\section*{Mean thickness on a surface with fixed random nuclei}

\subsection*{Statement}

A non-growth surface carries point defects of mean number $N_0$ per area, placed independently and uniformly at random (a homogeneous Poisson process). Every defect starts one nucleus at cycle $n=0$, the surface between the defects starts none, and each nucleus grows as a hemisphere of radius $H=Gn$ centred on the substrate plane. Here $G$ is the thickness added per cycle along the local surface normal. A neighbouring growth surface, covered from the first cycle, carries the thickness $H$.

The mean thickness $\bar h$ is the film volume per substrate area, averaged over the random positions. Overlapping volume counts once. With
\begin{equation}
a=\sqrt{\pi N_0},\qquad x=aH,\qquad D(x)=e^{-x^2}\int_0^x e^{t^2}\,dt ,
\label{def}
\end{equation}
where $D$ is the Dawson function, the result is
\begin{equation}
\bar h(H)=H-\frac{D(aH)}{a}.
\label{main}
\end{equation}
The thickness deficit against the growth surface is therefore
\begin{equation}
\Delta(H)=H-\bar h=\frac{D(aH)}{a}.
\label{deficit}
\end{equation}
It rises from zero to a single maximum and then vanishes as
\begin{equation}
\Delta(H)\simeq\frac{1}{2\pi N_0H}\qquad (aH\to\infty).
\label{tail}
\end{equation}

The maximum lies at $x_p=$ 0.9241, the positive root of $2xD(x)=1$, and has the height
\begin{equation}
\Delta_p=\frac{1}{2x_p\sqrt{\pi N_0}} .
\label{peak}
\end{equation}

\subsection*{First derivation: cutting the film into horizontal slices}

Choose a point at height $z$ above the substrate, with $0<z<H$, and let $P$ be its foot on the substrate. A nucleus at lateral distance $\ell$ from $P$ covers the point if
\begin{equation}
\ell^2+z^2<H^2 .
\end{equation}
The point is thus free of film if no nucleus lies in the disc of radius $\sqrt{H^2-z^2}$ around $P$. The mean number of nuclei in this disc is $\pi N_0(H^2-z^2)$. For a Poisson process the probability of an empty disc is the exponential of minus this mean number, so the filled fraction of the slice at height $z$ is
\begin{equation}
\phi(z)=1-e^{-a^2(H^2-z^2)} .
\label{slice}
\end{equation}

No film lies above $z=H$. The volume per area is the integral of the filled fraction over height:
\begin{equation}
\bar h=\int_0^H\phi(z)\,dz
=H-e^{-a^2H^2}\int_0^H e^{a^2z^2}\,dz .
\end{equation}
The substitution $t=az$ gives
\begin{equation}
e^{-a^2H^2}\int_0^H e^{a^2z^2}\,dz
=\frac{1}{a}\,e^{-(aH)^2}\int_0^{aH}e^{t^2}\,dt
=\frac{D(aH)}{a},
\end{equation}
and \eqref{main} follows.

At $z=0$, equation \eqref{slice} also gives the bare fraction of the substrate,
\begin{equation}
b=e^{-a^2H^2}.
\label{bare}
\end{equation}

\subsection*{Second derivation: adding up the exposed growth front}

This route follows the film as it grows and computes the area on which each new shell is deposited. Let $s$ be the hemisphere radius at an intermediate stage, $0<s<H$, and let $\Sigma(s)$ be the mean area of the exposed film surface per substrate area.

Assign each point of the film to its nearest nucleus. Points with equally near nuclei form a set of zero volume. In spherical coordinates around the assigned nucleus, a volume element is an area element of the sphere of radius $s$ times $ds$. A point at distance $s$ from its nearest nucleus lies on the exposed front at stage $s$, because no other hemisphere has reached it earlier. Summing over all nuclei gives
\begin{equation}
\bar h(H)=\int_0^H\Sigma(s)\,ds .
\label{shells}
\end{equation}

To find $\Sigma$, take a point on the hemisphere of one nucleus at polar angle $\theta$ from the substrate normal. Its height is $s\cos\theta$. Another nucleus at lateral distance $\ell$ from the foot of this point is nearer than $s$ if
\begin{equation}
\ell^2+s^2\cos^2\theta<s^2,
\qquad\text{that is,}\qquad \ell<s\sin\theta .
\end{equation}
Seen from one nucleus of a Poisson process, the other nuclei again form a Poisson process of density $N_0$ (Slivnyak's theorem). The point is therefore exposed with probability $e^{-\pi N_0s^2\sin^2\theta}$. The area element of the hemisphere, integrated over azimuth, is $2\pi s^2\sin\theta\,d\theta$, and there are $N_0$ nuclei per area. Hence
\begin{equation}
\Sigma(s)=2\pi N_0s^2\int_0^{\pi/2}\sin\theta\;
e^{-a^2s^2\sin^2\theta}\,d\theta .
\label{front}
\end{equation}

Put $u=s\cos\theta$, so that $du=-s\sin\theta\,d\theta$ and $s^2\sin^2\theta=s^2-u^2$. Then
\begin{equation}
\Sigma(s)=2a^2s\int_0^s e^{-a^2(s^2-u^2)}\,du
=2as\,D(as).
\label{area}
\end{equation}

Differentiation of the definition in \eqref{def} gives
\begin{equation}
D'(x)=1-2xD(x).
\label{ode}
\end{equation}
The front area is thus $\Sigma(s)=1-D'(as)$, where the prime denotes the derivative with respect to the argument. Since $D(0)=0$, equation \eqref{shells} becomes
\begin{equation}
\bar h(H)=\int_0^H\left[1-D'(as)\right]ds
=H-\frac{D(aH)}{a},
\end{equation}
which is \eqref{main} again.

\subsection*{What each route assumes}

Both routes assume Poisson positions, a common starting cycle, zero initial radius, no later nucleation, and one isotropic $G$ for all nuclei. They use these premises differently.

\begin{itemize}
\item The slice route needs the film shape at cycle $n$, namely a union of equal hemispheres. Its statistical input is the probability that a disc around an arbitrary substrate point is empty.
\item The front route divides the same final shape into shells of equal distance $s$ from the nearest nucleus; in this growth model the shells are also the successive deposits. Its statistical input is the probability that a disc with one nucleus on its rim contains no other nucleus. Slivnyak's theorem supplies this probability for Poisson positions.
\end{itemize}

For positions that are not Poisson distributed, the exponentials in \eqref{slice} and \eqref{front} must be replaced by the respective empty-disc probabilities. The first is taken around an arbitrary point, the second is conditioned on a nucleus at the rim.

\subsection*{Early growth, peak and tail}

\paragraph{Early growth.} Inserting a power series with $D(0)=0$ into \eqref{ode} gives $D(x)=x-\frac{2}{3}x^3+O(x^5)$. Therefore
\begin{equation}
\bar h=\frac{2\pi}{3}N_0H^3+O(N_0^2H^5).
\end{equation}
The leading term is the volume of $N_0$ separate hemispheres per area.

\paragraph{Peak.} The function $D$ is zero at $x=0$ and positive for $x>0$, and by the tail expansion below it tends to zero at large $x$. It therefore has a maximum. At a stationary point, differentiation of \eqref{ode} gives $D''=-2D<0$. Every stationary point is a strict maximum, and two such maxima would need a minimum between them. Hence there is one maximum. Equation \eqref{ode} places it at $2x_pD(x_p)=1$, which gives \eqref{peak}.

By \eqref{area}, the exposed film area at the peak equals the projected substrate area. By \eqref{bare}, the bare fraction there is 0.426. Each bare place lacks the full thickness $H$, so the bare surface contributes $He^{-x^2}$ to the deficit. Its share of the total is
\begin{equation}
\frac{He^{-x^2}}{\Delta}=\frac{x\,e^{-x^2}}{D(x)},
\label{share}
\end{equation}
which equals $2x_p^2e^{-x_p^2}=$ 0.727 at the peak. The remaining deficit belongs to covered places whose film is thinner than $H$.

\paragraph{Tail.} Let $E(x)=\int_0^xe^{t^2}dt$. L'Hôpital's rule, with a denominator that grows without bound, gives
\begin{equation}
\lim_{x\to\infty}\frac{E(x)-e^{x^2}/(2x)}{e^{x^2}/x^3}
=\lim_{x\to\infty}\frac{1/(2x^2)}{2/x^2-3/x^4}=\frac14 .
\end{equation}
Multiplication by $e^{-x^2}$ then yields
\begin{equation}
D(x)=\frac{1}{2x}+\frac{1}{4x^3}+o(x^{-3}),
\end{equation}
and hence
\begin{equation}
\Delta=\frac{1}{2\pi N_0H}\left[1+\frac{1}{2\pi N_0H^2}
+o\!\left(\frac{1}{N_0H^2}\right)\right].
\label{tailtwo}
\end{equation}
The share \eqref{share} tends to zero because $D$ falls algebraically while $e^{-x^2}$ falls as a Gaussian. The late deficit thus comes from the grooves between overlapping caps.

The scaled deficit $a\Delta=D(aH)$ is plotted against $aH$ on logarithmic axes, together with its early limit $aH$ and its leading tail $1/(2aH)$; in these variables the curves hold for every $N_0$. The deficit first follows the early limit, then crosses the leading tail exactly at its maximum, $x_p=$ 0.9241, and afterwards approaches that tail from above.

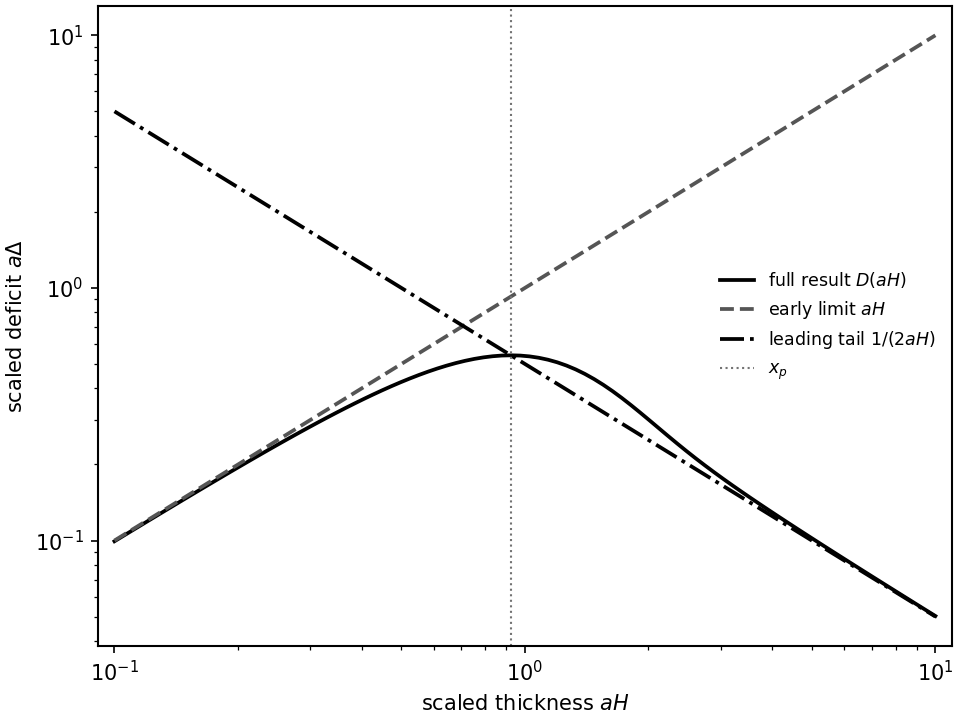

\subsection*{Growth per cycle}

Treat $n$ as a continuous variable. The growth per cycle on the non-growth surface is
\begin{equation}
\frac{d\bar h}{dn}=G\,g(x),\qquad g(x)=2xD(x).
\label{gpc}
\end{equation}
Before the deficit peak $D'>0$ and $g<1$; after it $D'<0$ and $g>1$. The curved front then has more area than the substrate beneath it, and the mean thickness catches up with $H$. As $g\to1$ and $\Delta\to0$, no constant delay remains between the two surfaces.

The function $g$ has a maximum beyond $x_p$, since it exceeds 1 there and returns to 1 at large $x$. Its derivatives are
\begin{equation}
g'=2D+2x(1-g),\qquad g''=4(1-g)-2xg' .
\end{equation}
If $g'=0$, then $1-g=-D/x$ and $g''=-4D/x<0$. The stationary point is therefore unique. It satisfies
\begin{equation}
D(x_g)=\frac{x_g}{2x_g^2-1},\qquad
g(x_g)=\frac{2x_g^2}{2x_g^2-1}.
\end{equation}
The root is $x_g=$ 1.502, and the largest growth per cycle is 1.285 times $G$.

\subsection*{Selectivity}

Define the selectivity by the thicknesses on the two surfaces,
\begin{equation}
S=\frac{H-\bar h}{H+\bar h}=\frac{D(x)}{2x-D(x)} .
\label{sel}
\end{equation}
The substitution $t=xv$ in \eqref{def} gives
\begin{equation}
\frac{D(x)}{x}=\int_0^1e^{-x^2(1-v^2)}\,dv ,
\end{equation}
which decreases with $x$. Writing $q=D/x$ turns \eqref{sel} into $S=q/(2-q)$, which increases with $q$. Hence $S$ decreases throughout the growth, including the interval in which the deficit still rises. Its early form is $S=1-\frac{4}{3}\pi N_0H^2+O(N_0^2H^4)$.

A required selectivity $S$ fixes one value $x_S$, so the largest permitted thickness on the growth surface is
\begin{equation}
H_S=\frac{x_S}{\sqrt{\pi N_0}} .
\label{limit}
\end{equation}
Reducing the defect density by a factor of four doubles this thickness. The same reduction doubles the peak deficit and multiplies the leading tail at fixed $H$ by four.

\subsection*{Worked case: ZnO on graphite}

The model surface is a graphite basal plane on which ZnO nucleates at pre-existing point defects. One surface atom site in 100000 is assumed to carry such a defect, and $G=$ 0.2 nm per cycle is assumed. The results below belong to this model.

The surface layer is given the bulk in-plane lattice constant $a_C=$ 2.461 Å (compiled value, Wikipedia, 300 K). Its hexagonal cell of area $\sqrt3\,a_C^2/2$ contains two atoms. With one defect in $M$ sites,
\begin{equation}
N_0=\frac{4}{\sqrt3\,a_C^2M}.
\end{equation}
This gives $N_0=$ 3.81 × 10¹⁰ cm$^{-2}$ and $1/a=$ 28.9 nm. The deficit peaks at $H=$ 26.7 nm, after 134 cycles on the continuous cycle scale, with $\Delta_p=$ 15.6 nm.

The following table uses \eqref{main}, \eqref{deficit} and \eqref{gpc}. All lengths are in nm, and the column headed ``tail'' contains $1/(2\pi N_0H)$.

\begin{center}
\begin{tabular}{rrrrrrr}
$n$ & $H$ & $aH$ & $\bar h$ & $\Delta$ & tail & $d\bar h/dn$\\
\hline
50 & 10 & 0.346 & 0.762 & 9.24 & 41.7 & 0.0443\\
150 & 30 & 1.04 & 14.6 & 15.4 & 13.9 & 0.222\\
500 & 100 & 3.46 & 95.6 & 4.38 & 4.17 & 0.210\\
1500 & 300 & 10.4 & 299 & 1.40 & 1.39 & 0.201
\end{tabular}
\end{center}

For a required selectivity of 0.9, equation \eqref{sel} gives $x_S=$ 0.286. The thickness limit is $H_S=$ 8.25 nm, and the last whole cycle within it is number 41. At $H_S$ the mean ZnO thickness on graphite is 0.434 nm.

The deficit can also be stated as a number of missing Zn atoms. Let the film have the density of wurtzite ZnO with $a_Z=$ 3.25 Å and $c_Z=$ 5.207 Å (compiled values, arXiv:1206.3780, room temperature). The cell volume is $\sqrt3\,a_Z^2c_Z/2$, and the cell contains two Zn atoms. The areal number of missing Zn atoms is therefore
\begin{equation}
\frac{4\Delta}{\sqrt3\,a_Z^2c_Z},
\end{equation}
which reaches 656 nm$^{-2}$ at the deficit peak.